# Why is the static dielectric function of neutral graphene independent of $q$, and is the loss maximum a plasmon?

**Question.** I am modelling neutral epitaxial graphene on SiC as undoped Dirac fermions at $\mu=T=0$. I would like to see the polarisation function derived in full, including the region $\omega>vq$. Two things puzzle me. Why does the static RPA dielectric function come out without any dependence on $q$? And my calculated loss function has a maximum at some $\omega>vq$: is that an undamped plasmon?

---

**Answer.** The polarisation function is

$$\Pi(q,\omega)=-\frac{g\,q^2}{16\hbar\sqrt{v^2q^2-(\omega+i0)^2}},$$

where the root has positive real part before the limit $i0$ is taken. The static dielectric function is constant because $\Pi(q,0)\propto q$ while the Coulomb interaction goes as $1/q$. The loss maximum is not an undamped plasmon, because the dielectric function has no zero there. Here is the derivation.

## Premises and conventions

- Near one valley, $H=\hbar v\,(\sigma_xk_x+\sigma_yk_y)$, with energies $\pm\hbar vk$ at all $k$. Spin and valley give $g=4$ equal contributions, and the potential does not couple valleys.
- At $\mu=T=0$ the lower band is full and the upper band is empty.
- A potential energy $U e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ induces the electron number density $\delta n=\Pi U$ at the same $\mathbf q$ and $\omega$. I take $q>0$ and $\omega\ge0$. Slow switching-on replaces $\omega$ by $z=\omega+i\eta$, with $\eta\to0^+$ at the end.
- Interactions enter through the random-phase approximation (RPA), without retardation.
- The sheet lies between vacuum and a half-space of real, constant relative permittivity $\epsilon_s$.

## Step 1: reduce the response to interband terms

First-order perturbation theory for independent electrons (the Lindhard formula) gives, with $\mathbf k'=\mathbf k+\mathbf q$ and band indices $s,s'=\pm$,

$$\Pi=g\sum_{s,s'}\int\!\frac{d^2k}{(2\pi)^2}\,\frac{f_{s\mathbf k}-f_{s'\mathbf k'}}{\hbar z+E_{s\mathbf k}-E_{s'\mathbf k'}}\,F_{ss'} .$$

Here $F_{ss'}$ is the squared overlap of the spinors. If $\mathbf k$ has polar angle $\varphi$, the spinor is $(1,\,s e^{i\varphi})/\sqrt2$. For opposite bands this gives

$$F=\left|\frac{1-e^{i(\varphi'-\varphi)}}{2}\right|^2=\frac{1-\cos(\varphi'-\varphi)}{2}.$$

Terms with $s=s'$ vanish, because both occupations are equal. Write $D=\hbar v(k+k')$ for the energy of the electron–hole pair. The two remaining terms combine as

$$\frac{1}{\hbar z-D}-\frac{1}{\hbar z+D}=-\frac{2D}{D^2-\hbar^2z^2},$$

so that

$$\Pi=-g\int\!\frac{d^2k}{(2\pi)^2}\,F\,\frac{2D}{D^2-\hbar^2z^2}.$$

## Step 2: choose coordinates that fit the pair energy

The law of cosines, $q^2=k^2+k'^2-2kk'\cos(\varphi'-\varphi)$, turns the overlap into

$$F=\frac{q^2-(k-k')^2}{4kk'}.$$

Everything now depends on the two distances $k$ and $k'$, which suggests elliptic coordinates. Put the $x$ axis along $\mathbf q$, set $\mathbf k=\mathbf p-\mathbf q/2$ and $\mathbf k'=\mathbf p+\mathbf q/2$, and write

$$\mathbf p=\frac q2(\cosh u\cos w,\ \sinh u\sin w),\qquad u\ge0,\quad 0\le w<2\pi .$$

Then

$$k'=\frac q2(\cosh u+\cos w),\qquad k=\frac q2(\cosh u-\cos w),$$

and the area element is

$$d^2p=\frac{q^2}{4}(\cosh^2u-\cos^2w)\,du\,dw=kk'\,du\,dw .$$

Since $k'-k=q\cos w$, the factor $kk'$ cancels:

$$F\,d^2p=\frac{q^2}{4}\sin^2w\,du\,dw,\qquad D=\hbar vq\cosh u .$$

The pair energy does not depend on $w$, and $\int_0^{2\pi}\sin^2w\,dw=\pi$. Therefore

$$\Pi=-\frac{gq^2}{16\pi\hbar}\int_0^\infty\!du\,\frac{2vq\cosh u}{v^2q^2\cosh^2u-z^2}.$$

The integrand falls as $e^{-u}$ at large $u$, so no momentum cutoff is needed.

## Step 3: do the last integral

Substitute $y=\sinh u$ and define $S=\sqrt{v^2q^2-z^2}$ with $\operatorname{Re}S>0$:

$$\int_0^\infty\!\frac{2vq\,dy}{v^2q^2y^2+S^2}=\frac{\pi}{S}.$$

For real positive $S$ this is an arctangent integral. Both sides are analytic for $\operatorname{Re}S>0$, so the equality extends to that whole half-plane. The choice of root is possible for every $z$ with $\operatorname{Im}z>0$, because $v^2q^2-z^2$ is then never zero or a negative real number. Hence

$$\Pi(q,z)=-\frac{gq^2}{16\hbar S}.$$

## Step 4: go to real frequency

For $0\le\omega<vq$, $S$ tends to a positive real number and $\Pi$ is real. For $\omega>vq$, the quantity under the root approaches the negative real axis from below, so $S\to-i\sqrt{\omega^2-v^2q^2}$ and

$$\Pi(q,\omega)=-\frac{i\,g\,q^2}{16\hbar\sqrt{\omega^2-v^2q^2}}\qquad(\omega>vq).$$

To connect this with absorption, take a real potential $U\cos\theta$ with $\theta=\mathbf q\cdot\mathbf r-\omega t$. The induced density is $U(\operatorname{Re}\Pi\cos\theta-\operatorname{Im}\Pi\sin\theta)$. The power absorbed per area is the average of this density times $\partial_t(U\cos\theta)=\omega U\sin\theta$, namely

$$P=-\frac{\omega}{2}U^2\operatorname{Im}\Pi .$$

It is zero for $\omega<vq$ and positive for $\omega>vq$. This agrees with the triangle inequality $k+k'\ge q$: creating a pair costs at least $\hbar vq$.

## Step 5: add the Coulomb interaction

A charge density $\rho$ in the sheet produces a potential $\phi e^{-q|z_\perp|}$ at height $z_\perp$. The jump of the displacement field requires $\epsilon_0(1+\epsilon_s)q\phi=\rho$. With $\kappa=(1+\epsilon_s)/2$, the interaction between electrons is therefore

$$V_q=\frac{e^2}{2\epsilon_0\kappa q}=\frac{2\pi\alpha\hbar v}{q},\qquad \alpha=\frac{e^2}{4\pi\epsilon_0\kappa\hbar v}.$$

In the RPA the electrons respond to the total potential $U=U_{\rm ext}+V_q\Pi U$. Thus $U=U_{\rm ext}/\epsilon$ with

$$\epsilon(q,\omega)=1-V_q\Pi=1+b\,\frac{vq}{S},\qquad b=\frac{\pi g\alpha}{8}.$$

At $\omega=0$ we have $S=vq$, and the wave vector drops out:

$$\boxed{\epsilon(q,0)=1+\frac{\pi g\alpha}{8}}$$

## Step 6: is there a plasmon?

An undamped plasmon needs $\epsilon(q,\omega)=0$ at a real frequency. Check each region:

- **$0\le\omega<vq$:** $S>0$, so $\epsilon>1$.
- **$\omega=vq$:** $|\epsilon|$ diverges as this point is approached, so it is not a zero.
- **$\omega>vq$:** $\epsilon=1+ib\,vq/\sqrt{\omega^2-v^2q^2}$, whose real part is 1.

There is no zero, and so no undamped plasmon within these premises.

Your maximum follows from the third case. With $x=\omega/(vq)>1$, the loss function is

$$-\operatorname{Im}\frac1\epsilon=\frac{b\sqrt{x^2-1}}{x^2-1+b^2}.$$

This has the form $r/(1+r^2)$ with $r=b/\sqrt{x^2-1}$. Since $(1-r)^2\ge0$, it is at most $1/2$, and it reaches $1/2$ at $r=1$, which means

$$\omega_{\max}=vq\sqrt{1+b^2}.$$

At that frequency $\epsilon=1+i$, which is not zero. The maximum lies inside the region where the sheet absorbs by creating electron–hole pairs.

## Numbers for a sheet on SiC

Take an assumed velocity $v$ of 10⁶ m/s and an assumed substrate permittivity $\epsilon_s$ of 10. The results below belong to this model. They give $\kappa$ = 5.5, $\alpha$ = 0.398 and a static dielectric function of 1.62 at every $q$.

Now probe at $q$ = 0.1 nm$^{-1}$ with an energy $\hbar\omega$ of 100 meV:

- Pair absorption starts at $\hbar vq$ = 65.8 meV, so the probe is above the threshold.
- The loss function at the probe energy is 0.421.
- Its maximum, $1/2$, lies at 77.6 meV.

The probe energy is below the band gap of 4H-SiC, 3.26 eV (compiled value, Deguchi 2016). In an independent-electron picture with a full valence band and an empty conduction band, it therefore cannot lift an electron across the substrate's gap. In the model, the loss comes from electron–hole pairs in the graphene sheet.

The plot below shows the real and imaginary parts of $\epsilon$ and the loss function against the energy above the pair threshold, at fixed $q$ = 0.1 nm$^{-1}$, $v$ = 10⁶ m/s and $\epsilon_s$ = 10. The loss peaks where the falling $\operatorname{Im}\epsilon$ crosses $\operatorname{Re}\epsilon=1$. The real part stays at 1 throughout, so the peak does not mark a zero of $\epsilon$.

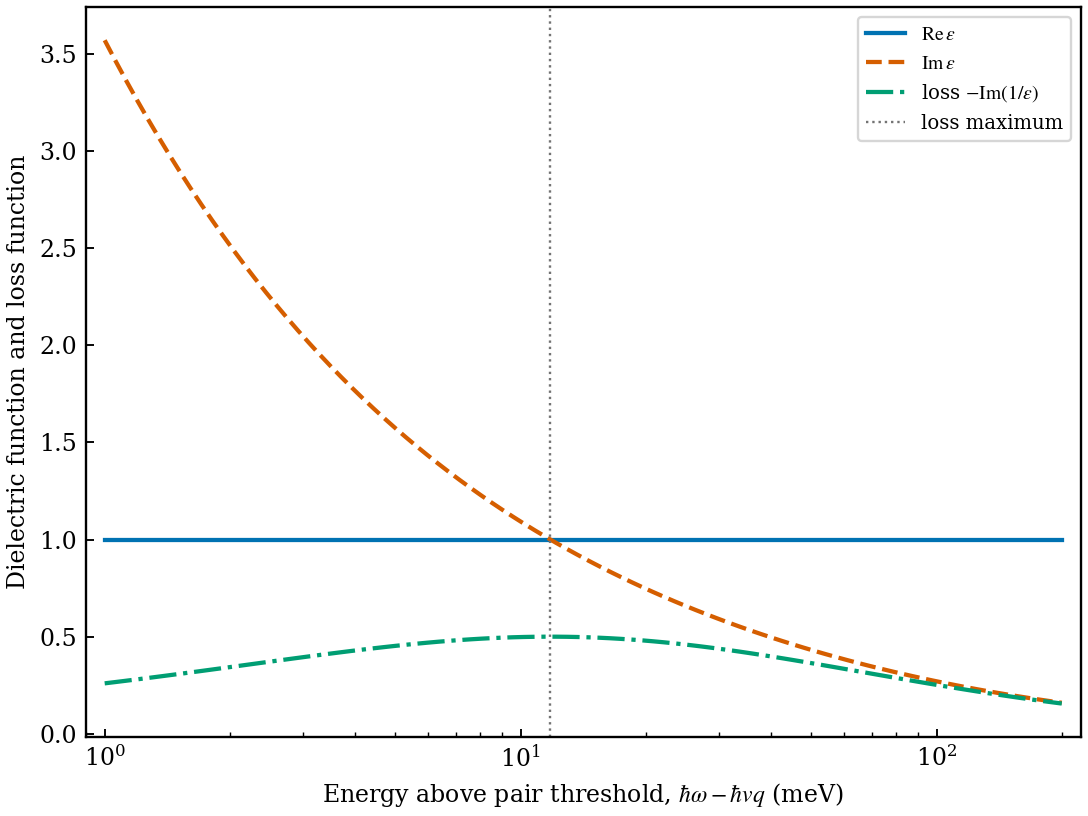

